# How the stress-free temperature of a cooled bonding film responds to changes

## The model

A thin bonding film adheres to a rigid substrate. After thermocompression it is cooled from $T_0$ = 500 K to $T_f$ = 300 K at the constant rate $q$ = 50 K/s. Its temperature is uniform, its stress $\sigma$ is equibiaxial and positive in tension, and no cure takes place during cooling. The film is a Maxwell body, a spring and a dashpot in series, with constant biaxial modulus $M$ and relaxation time

$$\tau(T)=t_r\exp\frac{T_r-T}{h}.$$

Here $h$ is the temperature drop that lengthens $\tau$ by a factor $e$. The expansion mismatch $\Delta\alpha=\alpha_{\rm film}-\alpha_{\rm substrate}$ is constant and positive. All numbers below belong to a model film with the assumed parameters $M$ = 4 GPa, $\Delta\alpha$ = 4.0 × 10⁻⁵ K⁻¹, $T_r$ = 400 K, $t_r$ = 10 s and $h$ = 5 K.

The substrate prevents the film's extra contraction and so imposes strain at the rate $\Delta\alpha\,q$:

$$\frac{d\sigma}{dt}=M\Delta\alpha\,q-\frac{\sigma}{\tau}.\tag{1}$$

## The baseline

**Predict.** With what time must $\tau$ be compared to decide whether the film flows or stores stress?

Cooling through one interval $h$ takes the time $h/q$, so the ratio that matters is

$$u=\frac{h}{q\tau}=\exp\frac{T-T_g}{h},\qquad T_g=T_r+h\ln\frac{qt_r}{h}.$$

By convention we call $T_g$, where $u=1$, the glass transition temperature at this rate. Since $du/dt=-qu/h$ and $1/\tau=qu/h$, equation (1) becomes $d\sigma/du=\sigma-M\Delta\alpha\,h/u$. Multiply by $e^{-u}$ and integrate from the starting values $u_0$ and $\sigma_0$:

$$\sigma=\sigma_0e^{u-u_0}+M\Delta\alpha\,h\,e^{u}\left[E_1(u)-E_1(u_0)\right],\qquad E_1(u)=\int_u^\infty\frac{e^{-w}}{w}\,dw.\tag{2}$$

For a start far above $T_g$, $u_0\to\infty$. The initial stress is forgotten, and

$$\sigma=M\Delta\alpha\,h\,e^{u}E_1(u).\tag{3}$$

**Predict.** Well below $T_g$ the film is elastic and its stress is linear in $T$. Does that line extrapolate to zero above or below $T_g$?

By the first term of (2), a stress increment created at $u$ survives to low temperature with the weight $e^{-u}$. At $T_g$ this weight is $1/e$, less than a half, which suggests an intercept below $T_g$. To calculate it, use the identity

$$E_1(u)=-\gamma-\ln u+R(u),\qquad R(u)=\int_0^u\frac{1-e^{-w}}{w}\,dw,$$

where $\gamma$ = 0.5772 is Euler's constant. The integrand of $R$ lies between 0 and 1, so $0<R<u$. For $u\ll1$, equation (3) therefore reduces to

$$\sigma=M\Delta\alpha\,(T_s-T),\qquad T_s=T_g-\gamma h=T_r+h\left(\ln\frac{qt_r}{h}-\gamma\right).\tag{4}$$

The model film has $T_g$ = 423.0 K and the stress-free temperature $T_s$ = 420.1 K. This is an intercept: on passing through $T_s$ the film carries 0.689 MPa according to (3).

The full stress (3) is compared with the elastic line (4) in the plot, for the model film cooled at $q$ = 50 K/s. The line reaches zero at $T_s$, which lies $\gamma h$ = 2.9 K below $T_g$. The full stress begins to build up above $T_g$ and approaches the line from above, joining it a few intervals $h$ below $T_s$.

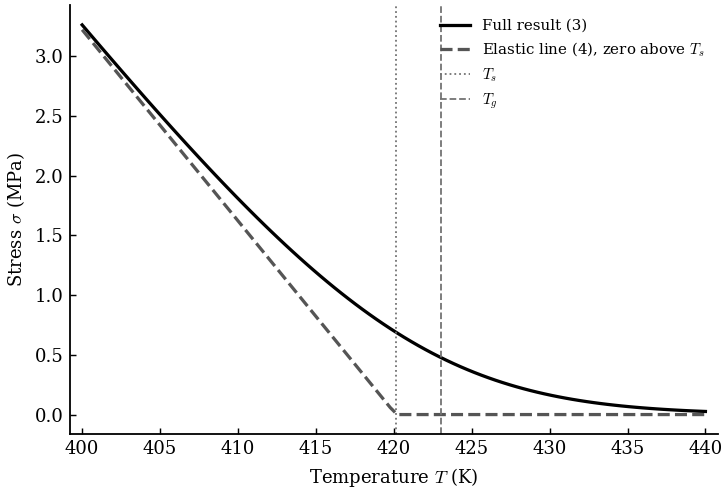

Equation (4) requires $u_0\gg1$ and a final value $u_f\ll1$. Here $u_0$ = 4.9 × 10⁶ and $u_f$ = 2.1 × 10⁻¹¹. The final stress is $\sigma_f$ = 19.2 MPa, which agrees with (2) for $\sigma_0=0$ to better than one part in a million. Each kelvin added to $T_s$ adds 0.160 MPa. Every change below starts from this baseline.

## Change 1: slower cooling

**Predict.** The rate is divided by 10. Does the final stress fall by the same factor?

Slower cooling lets the film flow down to a lower temperature, so the stress falls. But $\tau$ grows exponentially, and a drop of a few times $h$ uses up the extra time. The effect should be logarithmic. For a new rate $q'$, equation (4) gives

$$\delta T_s=h\ln\frac{q'}{q}.$$

$T_s$ falls by 11.5 K and the stress by 9.58 %, while the cooling time grows from 4.0 s to 40 s. Halving the stress would require dividing the rate by $\exp[(T_s-T_f)/2h]$, which is 1.7 × 10⁵.

## Change 2: a stiffer film

**Predict.** $M$ is multiplied by 1.1 with $\tau(T)$ unchanged. Does $T_s$ move?

Equation (1) is linear, and $M$ scales its driving term without affecting the rate of relaxation. The whole stress curve is rescaled and its intercept stays in place. In agreement with this, $T_s$ in (4) contains neither $M$ nor $\Delta\alpha$. The stress rises by 10 %, or 1.92 MPa. Multiplying $\Delta\alpha$ by the same factor has the same effect.

## Change 3: further cure

Assume that further cure before cooling raises $T_r$ by 10 K and leaves $M$, $\Delta\alpha$, $t_r$ and $h$ unchanged.

**Predict.** Which way does the stress move, and what change of cooling rate would imitate this?

The film now relaxes more slowly at every temperature, so it starts to store stress earlier and ends with more. The curve $\tau(T)$ is translated along the temperature axis, and (4) gives $\delta T_s=\delta T_r$. The stress rises by 1.60 MPa.

The rate and the relaxation time enter (3) through their product $q\tau$. The shift thus acts like multiplying $q$ by $\exp(\delta T_r/h)$, here 7.39, and cooling more slowly by that factor cancels it.

## Change 4: a broader transition

**Predict.** The interval $h$ is raised to an assumed 6 K at fixed $T_r$ and $t_r$. Is the sign of the effect the same at all cooling rates?

Three effects compete. The line of $\ln\tau$ against $T$ pivots about $T_r$, so $\tau$ lengthens above $T_r$, which raises a $T_g$ lying there. The available time $h/q$ also lengthens, which lowers $T_g$. Finally, the offset $\gamma h$ grows. Fast cooling puts $T_g$ far above the pivot and should favour the first effect. Differentiating (4) displays the three in order:

$$\frac{\partial T_s}{\partial h}=\frac{T_g-T_r}{h}-1-\gamma=\ln\frac{q}{q^*},\qquad q^*=\frac{h}{t_r}\,e^{1+\gamma}.$$

The sign reverses at $q^*$ = 2.42 K/s. At 50 K/s the derivative is 3.03, and evaluating (4) at both values of $h$ shows that $T_s$ rises by 2.93 K. At 0.5 K/s the same broadening lowers $T_s$ by 1.67 K.

## Change 5: a different starting temperature

**Predict.** The film starts free of stress at another $T_0$. Does each extra kelvin of cooling add stress?

Strain imposed while $u\gg1$ relaxes away, so a hotter start should add very little. A film that starts well below $T_g$ hardly relaxes, so its intercept should lie near $T_0$. Keeping $E_1(u_0)$ in (2), with $\sigma_0=0$ and $u\ll1$, gives the intercept

$$T_s'=T_s-hE_1(u_0)=T_0-hR(u_0).$$

Because $E_1(u_0)<1/u_0$, no increase of $T_0$ above 500 K can raise the intercept by as much as 1 × 10⁻⁶ K. A start at $T_g$ lowers it by 1.10 K. A start at $T_r$ lowers it by 20.2 K, to 399.95 K, just under the starting temperature.

## Change 6: a pause in the ramp

**Predict.** Cooling stops for $t_p$ = 1 s at one temperature $T_p$ and then resumes. Where does the pause remove the most final stress?

Far above $T_g$ there is little stress to remove, and far below it the stress does not relax in the time allowed. The best place should be where $\tau$ is comparable with $t_p$. Since $t_p$ exceeds $h/q$ = 0.10 s, that is below $T_g$.

Let $u_p$ be the value of $u$ at $T_p$. The film arrives with the stress (3), and the pause removes the fraction $1-e^{-t_p/\tau}$ of it. By (2), this loss reaches the end of the ramp multiplied by $e^{u_f-u_p}$. For $u_f\ll1$ the result is a shift of the intercept,

$$\delta T_s=-hE_1(u_p)\left(1-e^{-nu_p}\right),\qquad n=\frac{qt_p}{h}.$$

Numerical maximisation of its magnitude gives $u_p$ = 0.117, or $T_p$ = 412.3 K, where $\tau$ = 0.86 s. There the pause lowers $T_s$ by 5.80 K. Spending the same extra time on a uniformly slower ramp lowers it by 1.12 K, so the pause is 5.2 times as effective.

## The responses compared

At fixed $M\Delta\alpha$, equation (4) gives $\delta\sigma_f/\sigma_f=\delta T_s/(T_s-T_f)$. The baseline interval $T_s-T_f$ is 120.1 K.

| Change | $\delta T_s$ (K) | $\delta\sigma_f$ (MPa) | $\delta\sigma_f/\sigma_f$ (%) |
|---|---|---|---|
| Rate divided by 10 | −11.5 | −1.84 | −9.58 |
| $M$ multiplied by 1.1 | 0 | 1.92 | 10 |
| $T_r$ raised by 10 K | 10 | 1.60 | 8.32 |
| $h$ raised to 6 K | 2.93 | 0.469 | 2.44 |
| Stress-free start at $T_r$ | −20.2 | −3.23 | −16.8 |
| Pause of 1 s at the best temperature | −5.80 | −0.928 | −4.83 |